\section*{Phonon-assisted tunnel ionisation: the $\exp(F^2)$ law}

An electron leaves a deep centre in a uniform field $F$ by borrowing energy from the lattice and tunnelling the rest of the way. The conventions are: $q>0$ is the elementary charge, $m$ the effective mass of a parabolic band, $\varepsilon_T$ the thermal ionisation energy at zero field, and $\varepsilon\ge 0$ the depth below the local band edge at which the electron enters the barrier. The barrier has no Coulomb tail. The emission rate is $e(F)$. Cover each solution until you have made your prediction.

\subsection*{Problem 1: The price of tunnelling}

The electron starts at $x=0$ at depth $\varepsilon$, and the field lowers the band edge by $qFx$. Find the WKB exponent of the transmission $D$ and its derivative with respect to $\varepsilon$.

\textbf{Predict first.} The barrier height and the barrier length both grow in proportion to $\varepsilon$. Which power of $\varepsilon$ will appear?

\textbf{Solution.} The barrier ends at $x=\varepsilon/(qF)$, so
\begin{equation}
-\ln D=\frac{2}{\hbar}\int_0^{\varepsilon/(qF)}\sqrt{2m(\varepsilon-qFx)}\,dx
=\frac{4\sqrt{2m}\,\varepsilon^{3/2}}{3\hbar qF}.
\end{equation}
The length gives one power and the square root gives another half. Differentiation yields
\begin{equation}
-\frac{d\ln D}{d\varepsilon}=\frac{2}{\hbar}\,\tau_e,\qquad
\tau_e=\frac{\sqrt{2m\varepsilon}}{qF}=\int_0^{\varepsilon/(qF)}\frac{m\,dx}{\sqrt{2m(\varepsilon-qFx)}} .
\end{equation}
The last integral is length divided by speed in the inverted barrier, so $\tau_e$ is a tunnelling time.

\subsection*{Problem 2: The best compromise}

Let the probability that the lattice supplies the remaining energy $\varepsilon_T-\varepsilon$ be
\begin{equation}
W(\varepsilon)=W(0)\exp(2\tau_2\varepsilon/\hbar),
\end{equation}
with a constant time $\tau_2>0$. Maximise $W D$. Then treat pure thermal activation, $W\propto\exp[-(\varepsilon_T-\varepsilon)/kT]$.

\textbf{Predict first.} The gain is linear in $\varepsilon$ and the cost grows as $\varepsilon^{3/2}/F$. How does the best $\varepsilon$ scale with $F$?

\textbf{Solution.} At the maximum the two slopes balance, which means $\tau_e=\tau_2$:
\begin{equation}
\varepsilon_m=\frac{(qF\tau_2)^2}{2m}.
\end{equation}
The second derivative of $\ln(WD)$ is negative, so this is a maximum. At $\varepsilon_m$ the tunnelling cost is two thirds of the gain $2\tau_2\varepsilon_m/\hbar$. One third remains:
\begin{equation}
\ln\frac{W(\varepsilon_m)D(\varepsilon_m)}{W(0)}=\frac{2\tau_2\varepsilon_m}{3\hbar}
=\frac{F^2}{F_c^2},\qquad F_c^2=\frac{3m\hbar}{q^2\tau_2^3}.
\end{equation}
Pure thermal activation has slope $1/kT=2\tau_2/\hbar$. Hence $\tau_2=\hbar/(2kT)$ and
\begin{equation}
\frac{F^2}{F_c^2}=\frac{(qF\hbar)^2}{24\,m\,(kT)^3}.
\end{equation}

\subsection*{Problem 3: The lattice tunnels too}

Now describe the lattice by one mode of angular frequency $\omega$. The bound and ionised states have parabolas of equal frequency. Their minima lie at energies $0$ and $\varepsilon_T$ and are displaced along the coordinate, with relaxation energy $\Lambda=S\hbar\omega$. The electronic matrix element does not depend on the coordinate. Find $\tau_2$.

\textbf{Predict first.} Will lattice tunnelling make $\tau_2$ longer or shorter than $\hbar/(2kT)$? Could the answer depend on $\Lambda$?

\textbf{Solution.} Ionisation at depth $\varepsilon$ takes $p=(\varepsilon_T-\varepsilon)/(\hbar\omega)$ net quanta from the lattice. Write $\theta=\hbar\omega/(2kT)$ and $n=1/(e^{2\theta}-1)$. For displaced oscillators in thermal equilibrium, the probabilities $P_p$ have the generating function
\begin{equation}
\sum_p P_p s^p=\exp\!\left[Sn(s-1)+S(n+1)\left(\frac1s-1\right)\right]\equiv e^{g(\lambda)},\qquad s=e^{\lambda}.
\end{equation}
For large $S$ at fixed $p/S$ and $\theta$, the saddle point gives the leading exponent $\ln P_p\simeq g(\lambda)-p\lambda$ with $p=g'(\lambda)$. Since $ne^{\theta}=(n+1)e^{-\theta}=1/(2\sinh\theta)$,
\begin{equation}
p=Sne^{\lambda}-S(n+1)e^{-\lambda}=S\,\frac{\sinh(\lambda-\theta)}{\sinh\theta}.
\end{equation}
Because $g-p\lambda$ is stationary in $\lambda$, $d\ln P_p/dp=-\lambda$. The slope in $\varepsilon$ is therefore $\lambda/(\hbar\omega)$. Setting it equal to $2\tau_2/\hbar$ at $\varepsilon=0$ gives $\tau_2=\lambda/(2\omega)$, or
\begin{equation}
\tau_2=\frac{\hbar}{2kT}+\frac{1}{2\omega}\left\{\operatorname{arsinh}\!\left[\frac{\varepsilon_T}{\Lambda}\sinh\theta\right]-\theta\right\}
\equiv\frac{\hbar}{2kT}\pm\tau_1,\qquad \tau_1\ge0 .
\end{equation}
The plus sign holds for $\varepsilon_T>\Lambda$ and the minus sign for $\varepsilon_T<\Lambda$. At $\varepsilon_T=\Lambda$ the time $\tau_1$ vanishes and the thermal result of Problem 2 returns. For $\theta\to\infty$, $\tau_1\to|\ln(\varepsilon_T/\Lambda)|/(2\omega)$, which no longer depends on temperature.

The constant slope used in Problem 2 is thus the first-order expansion of $\ln P_p$ about $\varepsilon=0$.

\subsection*{Problem 4: Does a prefactor spoil the law?}

Replace the single best depth by a sum over all electron energies $E=-\varepsilon$, weighted by $e^{-bE}$ with $b=2\tau_2/\hbar$ and by the local density of free-electron states at the centre. Find $e(F)/e(0)$.

\textbf{Predict first.} Will a power of $F$ appear in front of the exponential?

\textbf{Solution.} Motion across the field contributes the same factor to both rates and cancels. Along the field, with $\ell=(\hbar^2/2mqF)^{1/3}$ and $E_0=qF\ell$, the density is $\mathrm{Ai}^2(-E/E_0)/(\ell E_0)$. The Airy integral
\begin{equation}
\int_{-\infty}^{\infty}e^{au}\,\mathrm{Ai}^2(u)\,du=\frac{e^{a^3/12}}{2\sqrt{\pi a}},\qquad a=bE_0,
\end{equation}
and $\ell^2E_0=\hbar^2/(2m)$ give the weighted sum $\sqrt{m/(2\pi\hbar^2b)}\;e^{a^3/12}$. At zero field the density is $\sqrt{m/(2E)}/(\pi\hbar)$ for $E>0$, and its weighted sum is $\sqrt{m/(2\pi\hbar^2b)}$. The prefactors cancel. With $a^3=b^3\hbar^2q^2F^2/(2m)$,
\begin{equation}
\boxed{\,e(F)=e(0)\exp\!\left(\frac{F^2}{F_c^2}\right),\qquad F_c^2=\frac{3m\hbar}{q^2\tau_2^3}\,}
\end{equation}
No power of $F$ appears within these premises.

\subsection*{Problem 5: A DX-type centre in Te-doped AlGaAs}

Model the centre by the parabolas of Problem 3, with emission of one electron. The assumed parameters are $m/m_e=$ 0.1, $\hbar\omega=$ 10 meV, $\varepsilon_T=$ 100 meV and $\Lambda=$ 600 meV. Find the enhancement of emission at 100 K and 10 mV/nm.

\textbf{Predict first.} Which sign belongs in front of $\tau_1$, and does it strengthen or weaken the field effect?

\textbf{Solution.} Here $\Lambda>\varepsilon_T$. At the equilibrium coordinate of the ionised centre, the bound parabola lies at $\Lambda$, above the ionised one at $\varepsilon_T$. The electron is bound only after the lattice relaxes, and the minus sign applies:

\begin{center}
\begin{tabular}{ll}
$\hbar/(2kT)$ & 38.2 fs\\
$\tau_1$ & 15.7 fs\\
$\tau_2=\hbar/(2kT)-\tau_1$ & 22.5 fs\\
$F_c$ & 9.96 mV/nm\\
$\varepsilon_m$ & 44.3 meV\\
$F^2/F_c^2$ & 1.01\\
$e(F)/e(0)$ & 2.74
\end{tabular}
\end{center}

Setting $\tau_1=0$ would give an enhancement of 143. The exponent contains $\tau_2^3$, so the shorter time weakens the field effect.

Finally, test the constant slope. Maximising $\ln P_p+\ln D$ with the full saddle-point exponent of Problem 3 gives a gain of 0.920 over its value at $\varepsilon=0$, compared with 1.01 from the linear expansion. The curvature of $\ln P_p$ lowers the exponent, because each further step in depth raises $\ln P_p$ by less than the one before.

How far does the curvature of $\ln P_p$ move the best compromise between lattice energy and tunnelling? The figure shows the gain in $\ln P_p+\ln D$ against the depth $\varepsilon$, for the constant slope and for the full saddle-point exponent, at 100 K and 10 mV/nm with $m/m_e=$ 0.1, $\hbar\omega=$ 10 meV, $\varepsilon_T=$ 100 meV and $\Lambda=$ 600 meV. The two curves start together and separate as the depth grows, and the maximum moves from 44.3 meV for the constant slope to 39.3 meV for the full exponent.

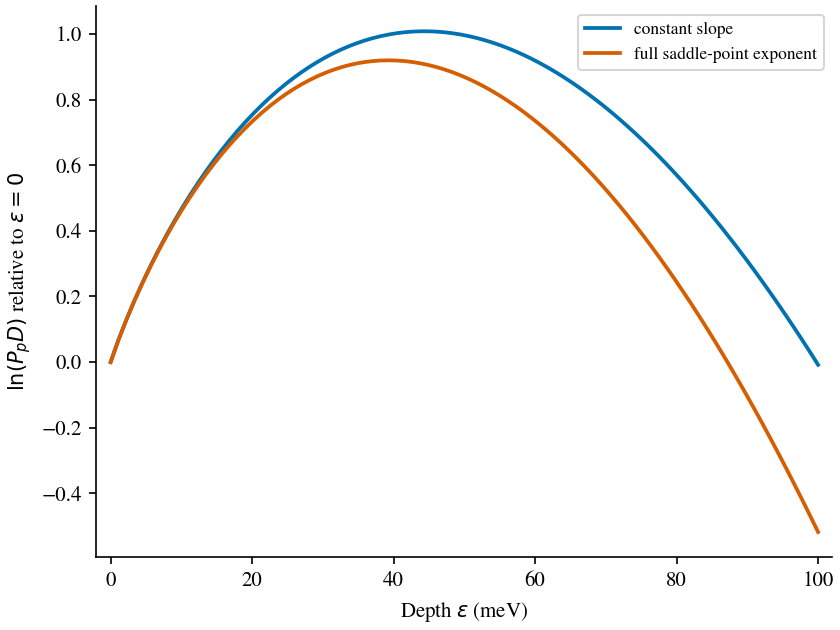

